\textbf{Student:} Take a model germanium crystal under steady light, with equal densities of free electrons and holes, and heat one end. The phonon wind pushes both species toward the cold end. Their charges are opposite, so their voltages compete. Why should a magnetic field bring out anything more than a small remainder?

\textbf{Lecturer:} Because the two pushes compete in the longitudinal voltage and add in the transverse one. Let us fix the conventions first. The temperature gradient is $\nabla T=G\,\hat{x}$, with no gradient along $y$, and the magnetic field is $B\,\hat{z}$ with $B>0$. No net electric current flows along $x$ or $y$. The coefficients are
\begin{equation}
S_{xx}=\frac{E_x}{G},\qquad S_{yx}=\frac{E_y}{G}.
\label{def}
\end{equation}
The index $i$ stands for $e$ or $h$, the charges are $q_h=+e$ and $q_e=-e$ with $e>0$, and the densities are $n$ for electrons and $p$ for holes. I take isotropic parabolic bands with masses $m_i$, and one momentum relaxation time $\tau_i$ for each species, independent of energy and field. The motion is classical, without Landau quantisation. Light and the crystal faces supply and remove pairs so that both densities stay uniform.

\textbf{Student:} You have masses and relaxation times, but no equation of motion yet.

\textbf{Lecturer:} It comes from the Boltzmann equation. In the steady state the distribution $f_i(\mathbf{p})$ obeys
\begin{equation}
q_i(\mathbf{E}+\mathbf{v}\times\mathbf{B})\cdot\nabla_{\mathbf{p}}f_i
=-\frac{f_i-f_i^{0}}{\tau_i}+C_i .
\label{boltz}
\end{equation}
Here $f_i^{0}$ has the same density as $f_i$ and no mean velocity, and $C_i$ is the extra collision rate caused by the phonons being out of equilibrium. Multiply by $\mathbf{p}$ and integrate over momentum. On the left, integrate by parts. The Lorentz force has no divergence in momentum space, so the left side becomes $-n_iq_i(\mathbf{E}+\mathbf{v}_i\times\mathbf{B})$, where $\mathbf{v}_i$ is now the mean velocity. The relaxation term gives $-n_im_i\mathbf{v}_i/\tau_i$. Call the last moment $n_i\boldsymbol{\varphi}_i$, so that $\boldsymbol{\varphi}_i$ is the mean phonon force on one carrier. Then
\begin{equation}
\frac{m_i\mathbf{v}_i}{\tau_i}=q_i(\mathbf{E}+\mathbf{v}_i\times\mathbf{B})+\boldsymbol{\varphi}_i .
\label{balance}
\end{equation}

\textbf{Student:} You dropped the term $\mathbf{v}\cdot\nabla_{\mathbf{r}}f_i$. There is a temperature gradient, so it is not zero.

\textbf{Lecturer:} Its first moment is a pressure gradient. For nondegenerate carriers of uniform density that is a force $-k_BG\,\hat{x}$ on each carrier, which would stand beside $\boldsymbol{\varphi}_i$ in (\ref{balance}). At fixed densities and fixed $B$ the balance is linear in the velocities, the electric field and the forces, so the responses add. Dropping this force isolates the drag part, and that is the part we are calculating.

\textbf{Student:} Then what fixes the drag force? So far it is just a letter.

\textbf{Lecturer:} The phonon Boltzmann equation. Take isotropic acoustic branches with $\omega=sq$, and let the lattice and its boundaries relax the phonons in a time $\tau_p$, the same for all modes. Momentum that the carriers lose to the lattice is not returned to them, and the magnetic field does not change the phonon distribution or its coupling to the carriers. To first order in $G$ the occupation of a mode changes by
\begin{equation}
\delta N_{\mathbf{q}}=-\tau_p\,s\cos\theta\,\frac{\partial N^{0}}{\partial T}\,G ,
\label{dN}
\end{equation}
where $\theta$ is the angle between $\mathbf{q}$ and $\hat{x}$. Each phonon carries crystal momentum $\hbar q\cos\theta$ along $x$. The average of $\cos^2\theta$ over directions is $1/3$, and $\hbar qs=\hbar\omega$, so the phonon momentum density is
\begin{equation}
\Pi=-\frac{\tau_p\,C_p}{3}\,G ,
\qquad
C_p=\frac{1}{V}\sum_{\mathbf{q}}\hbar\omega\,\frac{\partial N^{0}}{\partial T}.
\label{Pi}
\end{equation}
The sum includes the branches, and $C_p$ is their heat capacity per volume. Let phonons hand momentum to species $i$ at the rate $\kappa_in_i$, proportional to the carrier density, with $\kappa_i>0$ the same for all modes. Equating $\kappa_in_i\Pi$ with the force density $n_i\varphi_i$ gives
\begin{equation}
\varphi_i=-\Gamma_iG,\qquad \Gamma_i=\frac{\kappa_i\tau_pC_p}{3}>0 .
\label{force}
\end{equation}

\textbf{Student:} Both forces point down the gradient, as I said. Where are the two drag thermopowers?

\textbf{Lecturer:} Imagine one species alone, at zero magnetic field and without current. Then (\ref{balance}) leaves $q_iE_x=\Gamma_iG$, so
\begin{equation}
S_i=\frac{\Gamma_i}{q_i},\qquad S_e<0<S_h,\qquad S_h-S_e=\frac{\Gamma_h+\Gamma_e}{e}.
\label{Si}
\end{equation}
The difference of the thermopowers is the sum of the pushes. Keep that in mind.

\textbf{Student:} Fine. Now set $n=p$ and turn on the field. I expect a pair of conductivity tensors and a page of algebra.

\textbf{Lecturer:} Balanced pairs need less. The current density is $en(\mathbf{v}_h-\mathbf{v}_e)$, and it vanishes. Hence both species move with one common velocity $\mathbf{u}$. Add the two force balances. The electric forces cancel, and so do the magnetic ones, because the charges are opposite and the velocities equal:
\begin{equation}
\left(\frac{m_h}{\tau_h}+\frac{m_e}{\tau_e}\right)\mathbf{u}
=-(\Gamma_h+\Gamma_e)\,G\,\hat{x}.
\label{sum}
\end{equation}
Define the mobilities $\mu_i=e\tau_i/m_i$, both positive, so that $m_i/\tau_i=e/\mu_i$. With (\ref{Si}),
\begin{equation}
\mathbf{u}=u\,\hat{x},\qquad
u=-\frac{\mu_e\mu_h}{\mu_e+\mu_h}\,(S_h-S_e)\,G .
\label{u}
\end{equation}
The pairs drift straight down the temperature gradient, and $B$ has dropped out of their velocity.

\textbf{Student:} But the magnetic force acts on a moving charge. Something must hold the carriers on a straight line.

\textbf{Lecturer:} The transverse electric field does. Since $\hat{x}\times\hat{z}=-\hat{y}$, the $y$ component of the hole balance reads
\begin{equation}
0=e(E_y-uB).
\label{y}
\end{equation}
The electron balance is the same equation multiplied by $-1$. One field, $E_y=uB$, therefore holds both species in line. Divide by $G$:
\begin{equation}
S_{yx}=-\frac{\mu_e\mu_h}{\mu_e+\mu_h}\,(S_h-S_e)\,B .
\label{main}
\end{equation}

\textbf{Student:} And the longitudinal part?

\textbf{Lecturer:} The $x$ component of the hole balance is $u/\mu_h=E_x-S_hG$. Insert (\ref{u}):
\begin{equation}
S_{xx}=S_h-\frac{\mu_e}{\mu_e+\mu_h}(S_h-S_e)
=\frac{\mu_eS_e+\mu_hS_h}{\mu_e+\mu_h}.
\label{long}
\end{equation}
Here the terms have opposite signs and compete. In (\ref{main}) the difference $S_h-S_e$ is a sum of two positive magnitudes.

\textbf{Student:} I distrust the straight line in $B$. Once $\mu_iB$ exceeds one, each species has a large Hall angle and a reduced conductivity. Surely the signal must saturate there.

\textbf{Lecturer:} Point to the step where it would. Equation (\ref{sum}) contains no magnetic term at any value of $\mu_iB$, so $u$ does not fall. Equation (\ref{y}) then makes $E_y$ proportional to $B$. No expansion in $\mu_iB$ was made. The linear law holds for every field at which the premises hold, above all classical motion and equal densities.

\textbf{Student:} You also need the pairs to keep moving. What if they pile up and both species come to rest?

\textbf{Lecturer:} Then the density is no longer uniform and the pressure has to come back. For nondegenerate carriers with $n=p$ at each point, the transverse balances at rest are
\begin{equation}
eE_y-k_BT\,\frac{\partial_y n}{n}=0,\qquad
-eE_y-k_BT\,\frac{\partial_y n}{n}=0 .
\label{rest}
\end{equation}
Subtracting them gives $E_y=0$. The signal needs the pair flow, so the hot end must supply pairs and the cold end must remove them. The side faces have no such task when $n=p$, because $\mathbf{u}$ has no $y$ component.

\textbf{Student:} Now spoil the balance. Some donors are ionised, and $n$ is larger than $p$.

\textbf{Lecturer:} Then the two velocities differ, and we do need the algebra. Write vectors in the plane as complex numbers, $V_i=v_{ix}+\mathrm{i}v_{iy}$ and $\mathcal{E}=E_x+\mathrm{i}E_y$. The vector $\mathbf{v}\times\mathbf{B}$ has components $(v_yB,-v_xB)$, which is $-\mathrm{i}BV$. With $\varphi_i=-q_iS_iG$, the balances become
\begin{equation}
V_h=\frac{\mu_h(\mathcal{E}-S_hG)}{1+\mathrm{i}\mu_hB},\qquad
V_e=-\frac{\mu_e(\mathcal{E}-S_eG)}{1-\mathrm{i}\mu_eB}.
\label{V}
\end{equation}
Zero current means $pV_h=nV_e$. Multiply that condition by both denominators and collect $\mathcal{E}$:
\begin{equation}
\frac{\mathcal{E}}{G}=
\frac{n\mu_eS_e+p\mu_hS_h+\mathrm{i}\mu_e\mu_hB\,(nS_e-pS_h)}
{n\mu_e+p\mu_h+\mathrm{i}\mu_e\mu_hB\,(n-p)} .
\label{complex}
\end{equation}
The imaginary part is $S_{yx}$. Multiply above and below by the conjugate of the denominator. The imaginary part of the new numerator is $\mu_e\mu_hB$ times
\begin{equation}
(n\mu_e+p\mu_h)(nS_e-pS_h)-(n-p)(n\mu_eS_e+p\mu_hS_h).
\label{bracket}
\end{equation}

\textbf{Student:} Let me expand it. The factor of $S_e$ is $n^2\mu_e+np\mu_h-n^2\mu_e+np\mu_e=np(\mu_e+\mu_h)$. The factor of $S_h$ is $-np\mu_e-p^2\mu_h-np\mu_h+p^2\mu_h=-np(\mu_e+\mu_h)$. The difference $S_h-S_e$ survives the imbalance.

\textbf{Lecturer:} It does, and the result is
\begin{equation}
S_{yx}=-\frac{np\,\mu_e\mu_h(\mu_e+\mu_h)(S_h-S_e)\,B}
{(n\mu_e+p\mu_h)^2+\mu_e^2\mu_h^2(n-p)^2B^2}.
\label{general}
\end{equation}
For $n=p$ it returns (\ref{main}). For $p=0$ it vanishes, so one species alone gives no transverse drag signal in this model. For $n\neq p$ the second term in the denominator matches the first at
\begin{equation}
B_c=\frac{n\mu_e+p\mu_h}{\mu_e\mu_h|n-p|}.
\label{Bc}
\end{equation}
The signal varies as $B/(1+B^2/B_c^2)$. Since $1+x^2\geq 2x$ with equality at $x=1$, its magnitude peaks at $B=B_c$, at half the value to which the initial slope would lead. Far above $B_c$ it falls as $1/B$. As $n$ approaches $p$, the field $B_c$ grows without bound.

\textbf{Student:} Do the side faces remain idle?

\textbf{Lecturer:} No. Put (\ref{complex}) into the hole velocity. The complex hole current density is
\begin{equation}
epV_h=-\frac{e\,np\,\mu_e\mu_h(S_h-S_e)\,G}
{n\mu_e+p\mu_h+\mathrm{i}\mu_e\mu_hB\,(n-p)} .
\label{flux}
\end{equation}
With $n\neq p$ it has a $y$ component, and the electron current is its opposite. Pairs then arrive at one side face and leave from the other, so uniform densities require these faces to remove and supply pairs as well.

\textbf{Student:} Can I read $B_c$ as the field where the Hall conductivity overtakes the longitudinal one?

\textbf{Lecturer:} Near balance, that condition is met at $B_c$, but it can also be met elsewhere without any cutoff. With $J_x+\mathrm{i}J_y=(\sigma_{xx}+\mathrm{i}\sigma_{yx})\mathcal{E}$ at $G=0$, equation (\ref{V}) gives
\begin{equation}
\frac{\sigma_{yx}}{\sigma_{xx}}=\frac{(\mu_e-\mu_h)B}{1+\mu_e\mu_hB^2}
\qquad (n=p).
\label{hall}
\end{equation}
Its largest value for $\mu_e>\mu_h$ is $(\mu_e-\mu_h)/(2\sqrt{\mu_e\mu_h})$, reached at $B=1/\sqrt{\mu_e\mu_h}$. That exceeds one if $\mu_e/\mu_h>3+2\sqrt{2}$, while (\ref{main}) stays linear. For $n>p$, the same calculation at $B=B_c$ gives
\begin{equation}
\frac{\sigma_{yx}}{\sigma_{xx}}=
\frac{1+\mu_e\mu_hB_c^2+(\mu_e-\mu_h)B_c}
{1+\mu_e\mu_hB_c^2-(\mu_e-\mu_h)B_c}.
\label{hallc}
\end{equation}
As $n\to p$, $B_c$ grows, the quadratic terms dominate, and the ratio tends to one. The cutoff itself is set by (\ref{Bc}).

\textbf{Student:} Then give me numbers for the illuminated crystal.

\textbf{Lecturer:} Use a germanium-like model at 20 K. I assume isotropic masses of 0.2 electron masses for electrons and 0.3 for holes, and an assumed relaxation time of 5 ps for both. The assumed drag thermopowers are $S_e=-0.5$ mV/K and $S_h=0.6$ mV/K. The mobilities follow as $\mu_e=4.40$ and $\mu_h=2.93$ m$^2$/(V\,s).

\textbf{Student:} With balanced pairs, (\ref{long}) gives $S_{xx}=-0.060$ mV/K, smaller in magnitude than either drag thermopower. That is the competition.

\textbf{Lecturer:} Now the transverse part. For a gradient of 1 K/cm, the pairs drift at 19.3 cm/s toward the cold end. At 1 T this requires a transverse field of magnitude 1.93 mV/cm. For comparison, add ionised donors equal in density to the holes, so that $n=2p$, with the mobilities and drag thermopowers held fixed. Equations (\ref{main}) and (\ref{general}) give these magnitudes:

\begin{center}
\begin{tabular}{ccc}
$B$ (T) & $|S_{yx}|$ for $n=p$ (mV/K) & $|S_{yx}|$ for $n=2p$ (mV/K)\\
\hline
0.5 & 0.967 & 0.580\\
1 & 1.93 & 0.684\\
2 & 3.87 & 0.518
\end{tabular}
\end{center}

\textbf{Student:} At 2 T, is the motion still classical in your sense?

\textbf{Lecturer:} Take $\hbar eB/m_i<k_BT$ as the criterion for both species. The lighter electrons have $\hbar eB/m_e=1.16$ meV, against $k_BT=1.72$ meV, so the criterion is met. At the same field $\mu_eB=8.79$, well into the range where you expected saturation.

\textbf{Student:} The balanced column keeps rising in proportion to $B$, and the other one has turned down.

\textbf{Lecturer:} Its peak lies at $B_c=0.910$ T. In this model, balanced pairs reach 3.87 mV/K at 2 T, and the added donors reduce that to 0.518 mV/K.

The plot below shows $|S_{yx}|$ against $B$ for $n=p$, $n=3p/2$ and $n=2p$, with the mobilities fixed at $\mu_e=4.40$ and $\mu_h=2.93$ m$^2$/(V\,s) and the drag thermopowers at $S_e=-0.5$ and $S_h=0.6$ mV/K. The balanced line stays straight, while each unbalanced curve passes through a peak. The peak for $n=3p/2$ is higher and lies at a larger field than the one for $n=2p$.

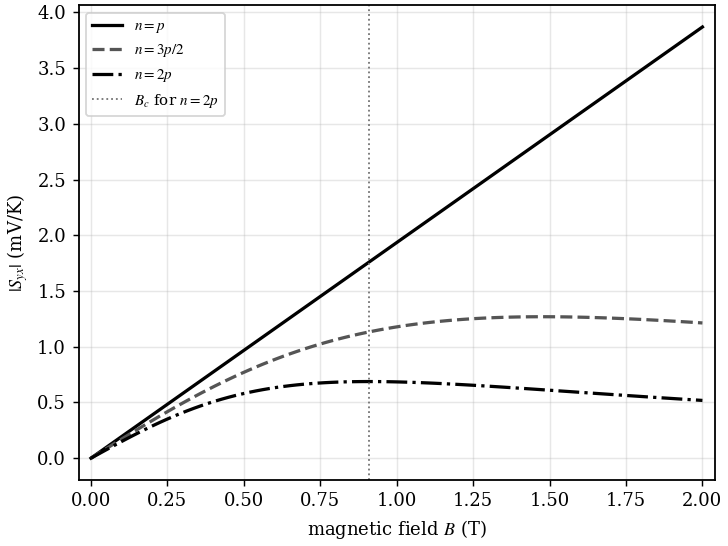

